Dear colleague,

An ion that grazes a flat, repulsive sidewall turns back at a distance fixed by the energy of its motion normal to the wall. The six problems below derive that distance and the limit of reflection, and evaluate both for Xe⁺ on a model of W(110).

These are my premises. The wall is a single infinite plane of atoms at y = 0, with N atoms per unit area, all held fixed. The ion is a classical, nonrelativistic particle of mass M. It arrives from y > 0 with speed v and kinetic energy E = Mv²/2 far from the wall. Its glancing angle θ is measured from the plane, so that θ = π/2 is normal incidence. The ion and an atom a distance r apart repel each other with the Yukawa energy

U(r) = [Z₁Z₂e²/(4πε₀r)] exp(−r/a).

The units are SI, Z₁ and Z₂ are the atomic numbers of ion and atom, e is the elementary charge, ε₀ is the vacuum permittivity and a is the screening length. The pair energies add, and no other force acts. The model thus contains no recoil, no image attraction and no energy loss to electrons, and the net charge of the ion does not enter.

Problem 1. The averaged wall

Spread the atoms uniformly over the plane. Find the potential energy V(y) of an ion at height y ≥ 0, and the radius of the patch of wall that supplies half of it.

Solution. Let ρ be the distance in the plane from the point beneath the ion. A ring of radius ρ and width dρ holds 2πNρ dρ atoms, each at the distance r = √(ρ² + y²) from the ion. Hence

V(y) = 2πN ∫ U(r) ρ dρ, with ρ from 0 to ∞.

At fixed y we have ρ dρ = r dr, and the factor r cancels the 1/r in U. What remains is

V(y) = [NZ₁Z₂e²/(2ε₀)] ∫ exp(−r/a) dr, with r from y to ∞,

and therefore

V(y) = V₀ exp(−y/a), V₀ = NZ₁Z₂e²a/(2ε₀).

Behind the plane the same expression holds with |y| in place of y. Although U diverges at each nucleus, the averaged wall is a barrier of finite height V₀.

If you stop the integral at a radius ρ, its upper limit becomes √(ρ² + y²), and you collect the fraction

1 − exp{−[√(ρ² + y²) − y]/a}

of V(y). This fraction is 1/2 when √(ρ² + y²) = y + a ln 2. The patch that supplies half of the potential energy therefore has the radius

ρ_h = √[a ln 2 · (2y + a ln 2)].

Problem 2. Closest approach and reflection limit

Find where the ion turns in front of the averaged wall, and for which energies and angles it turns at all.

Solution. V does not depend on the coordinates along the wall, so the parallel velocity v cos θ is conserved, and with it the parallel energy E cos²θ. Subtracting this from the total energy leaves

(M/2)(dy/dt)² + V₀ exp(−y/a) = E⊥, where E⊥ = E sin²θ.

The ion turns where dy/dt = 0, that is, where V₀ exp(−y/a) = E⊥. The closest approach is

y_min = a ln[V₀/(E sin²θ)], provided E sin²θ < V₀.

The proviso puts the turning point in front of the plane. If E sin²θ > V₀, the ion reaches y = 0 with the normal kinetic energy E sin²θ − V₀ left over, and it crosses. The reflection limit is thus E sin²θ = V₀, and there are two cases.

For E > V₀ the wall reflects the ion at angles below the critical angle

θ_c = arcsin √(V₀/E).

For E < V₀ no critical angle exists. The averaged wall reflects the ion at every angle, and the smallest turning distance is a ln(V₀/E), reached at normal incidence.

Within the reflecting range, doubling E moves the turning point inward by a ln 2, and doubling sin θ moves it inward by 2a ln 2. The mass M appears neither in y_min nor in θ_c.

Problem 3. The path of a reflected ion

For E⊥ < V₀ and θ < π/2, find the path, the exit angle and the length L of wall along which the force exceeds half of its peak value.

Solution. Write u = v sin θ, so that E⊥ = Mu²/2, and introduce

w = exp[(y − y_min)/(2a)].

Then V = E⊥/w², and the energy equation of Problem 2 becomes (dy/dt)² = u²(1 − 1/w²). Since dw/dt = [w/(2a)] dy/dt, it follows that

(dw/dt)² = [u/(2a)]² (w² − 1).

Put t = 0 at the turning point, where w = 1. The force does not vanish there, so the ion does not stay at w = 1, and the solution is w = cosh[ut/(2a)]. The distance travelled along the wall is x = vt cos θ, which gives ut = x tan θ. The path is

y(x) = y_min + 2a ln cosh[x tan θ/(2a)].

Its slope is tan θ · tanh[x tan θ/(2a)], which runs from −tan θ long before the turn to +tan θ long after it. The ion leaves at the angle θ with its energy E unchanged, so the reflection is specular. If you send an ion vertically down onto a sidewall tilted by θ from the vertical, it leaves at 2θ from the downward vertical.

The normal force is −dV/dy = V/a. Along the path it equals

(E⊥/a) / cosh²[x tan θ/(2a)].

It peaks at E⊥/a and falls to half of that where the hyperbolic cosine is √2, that is, where its argument is ±ln(1 + √2). The distance between these two points is

L = 4a ln(1 + √2) cot θ.

Problem 4. How many atoms the average stands for

Count the atoms that lie under the strongly curved part of the path.

Solution. As a convention I take a strip of wall of length L, from Problem 3, and of width 2ρ_h, from Problem 1, with ρ_h evaluated at y = y_min. Averaged over its position on the wall, the strip contains

n = 2Nρ_h L = 8Na ln(1 + √2) cot θ · √[a ln 2 · (2y_min + a ln 2)]

atoms. At fixed E, both cot θ and y_min fall as θ rises, so n falls steadily. It grows without bound as θ → 0, and for E < V₀ it tends to zero as θ → π/2.

For E < V₀ there is consequently one angle θ₁ at which n = 1. Below θ₁ the strip holds more than one atom on average, and above θ₁ it holds less than one. I adopt n > 1 as the condition for using the averaged wall to describe a single ion. This condition concerns the averaging and is separate from the energy condition E sin²θ < V₀.

Problem 5. A plane of discrete atoms

Take the (110) plane of a body-centred cubic lattice with cube edge d. Find N. Then, without averaging, find the barrier for an ion at normal incidence aimed at the point P midway between two neighbouring atoms along a cube edge.

Solution. The plane has a rectangular cell with sides d and √2 d, along a cube edge and a face diagonal. The cell holds two atoms, one from its corners and one at its centre, so

N = 2/(√2 d²) = √2/d².

Along the two sides of the cell the atoms have the coordinates (i d/2, j d/√2), where i and j are integers with an even sum. Moving the origin to P shifts i by one. Seen from P, the atoms therefore have coordinates of the same form with i + j odd, at the distances

r_ij = (d/2)√(i² + 2j²).

This set of atoms is unchanged when (i, j) is replaced by (−i, −j). The sideways forces cancel in pairs, and the ion stays on the normal through P. Each pair energy grows as |y| decreases, so the potential energy on this line is greatest at y = 0. The barrier is the sum of U(r_ij) over all odd i + j:

B = 2U(d/2) + 2U(d/√2) + 4U(√6 d/2) + …

The ion passes through the plane at P if E > B, whatever the value of the averaged barrier V₀.

Problem 6. Xe⁺ at 2 keV on W(110)

Take Z₁ = 54 for xenon and Z₂ = 74 for tungsten. Represent the surface by the plane of Problem 5, with an assumed body-centred cubic structure, an assumed cube edge d = 0.32 nm and an assumed screening length a = 0.02 nm. All the values that follow belong to this model. Find the barrier, decide whether there is a critical angle, and give the closest approach at glancing incidence.

Solution. The areal density is N = 13.8 nm⁻², and Problem 1 gives

V₀ = 9.99 keV.

This exceeds E by a factor of 4.99. We are in the second case of Problem 2: there is no critical angle, and the averaged wall reflects the ion at every θ. Since V₀ is proportional to a, this conclusion holds for any screening length above 2ε₀E/(NZ₁Z₂e²) = 0.00401 nm.

Problems 2 to 4 give the following values at four glancing angles.

θ = 1°: E⊥ = 0.609 eV, y_min = 0.194 nm, L = 4.04 nm, n = 8.3

θ = 2°: E⊥ = 2.44 eV, y_min = 0.166 nm, L = 2.02 nm, n = 3.9

θ = 5°: E⊥ = 15.2 eV, y_min = 0.130 nm, L = 0.806 nm, n = 1.4

θ = 10°: E⊥ = 60.3 eV, y_min = 0.102 nm, L = 0.400 nm, n = 0.61

The count n passes through one between the last two angles. Solving n = 1 gives θ₁ = 6.6°, where E⊥ = 26.1 eV and y_min = 0.119 nm.

The steeper the approach, the sharper the bend in the path and the closer it lies to the atomic plane. The curves are the paths y(x) of Problem 3 at the four angles, for E = 2 keV and a = 0.02 nm, with x measured from the turning point and the vertical scale stretched. Only the path at 10° dips below the horizontal line, which marks the turning distance at θ₁, and it alone fails the condition n > 1.

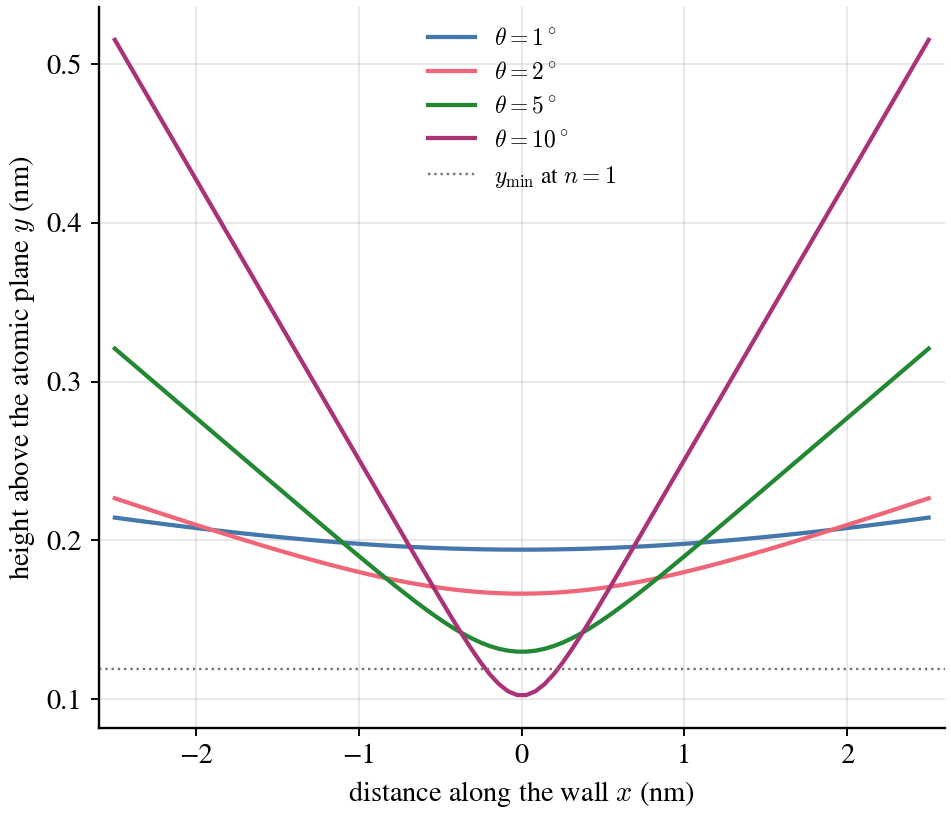

At normal incidence the averaged wall would turn the ion at 0.0322 nm. The discrete plane, however, has the barrier B = 24.7 eV at P, which is below E, so an ion aimed at that point passes through. The inequality E < V₀ therefore does not guarantee reflection from the discrete atoms.

For your 2 keV ions, the range of the averaged description is thus set by the adopted condition n > 1, since E sin²θ < V₀ is met at every angle. In that range, θ below 6.6°, the averaged wall reflects Xe⁺ specularly, and the ion turns at y_min = a ln[V₀/(E sin²θ)], more than 0.12 nm in front of the atomic plane when that bound is rounded to two figures.

With best regards,
your colleague in theory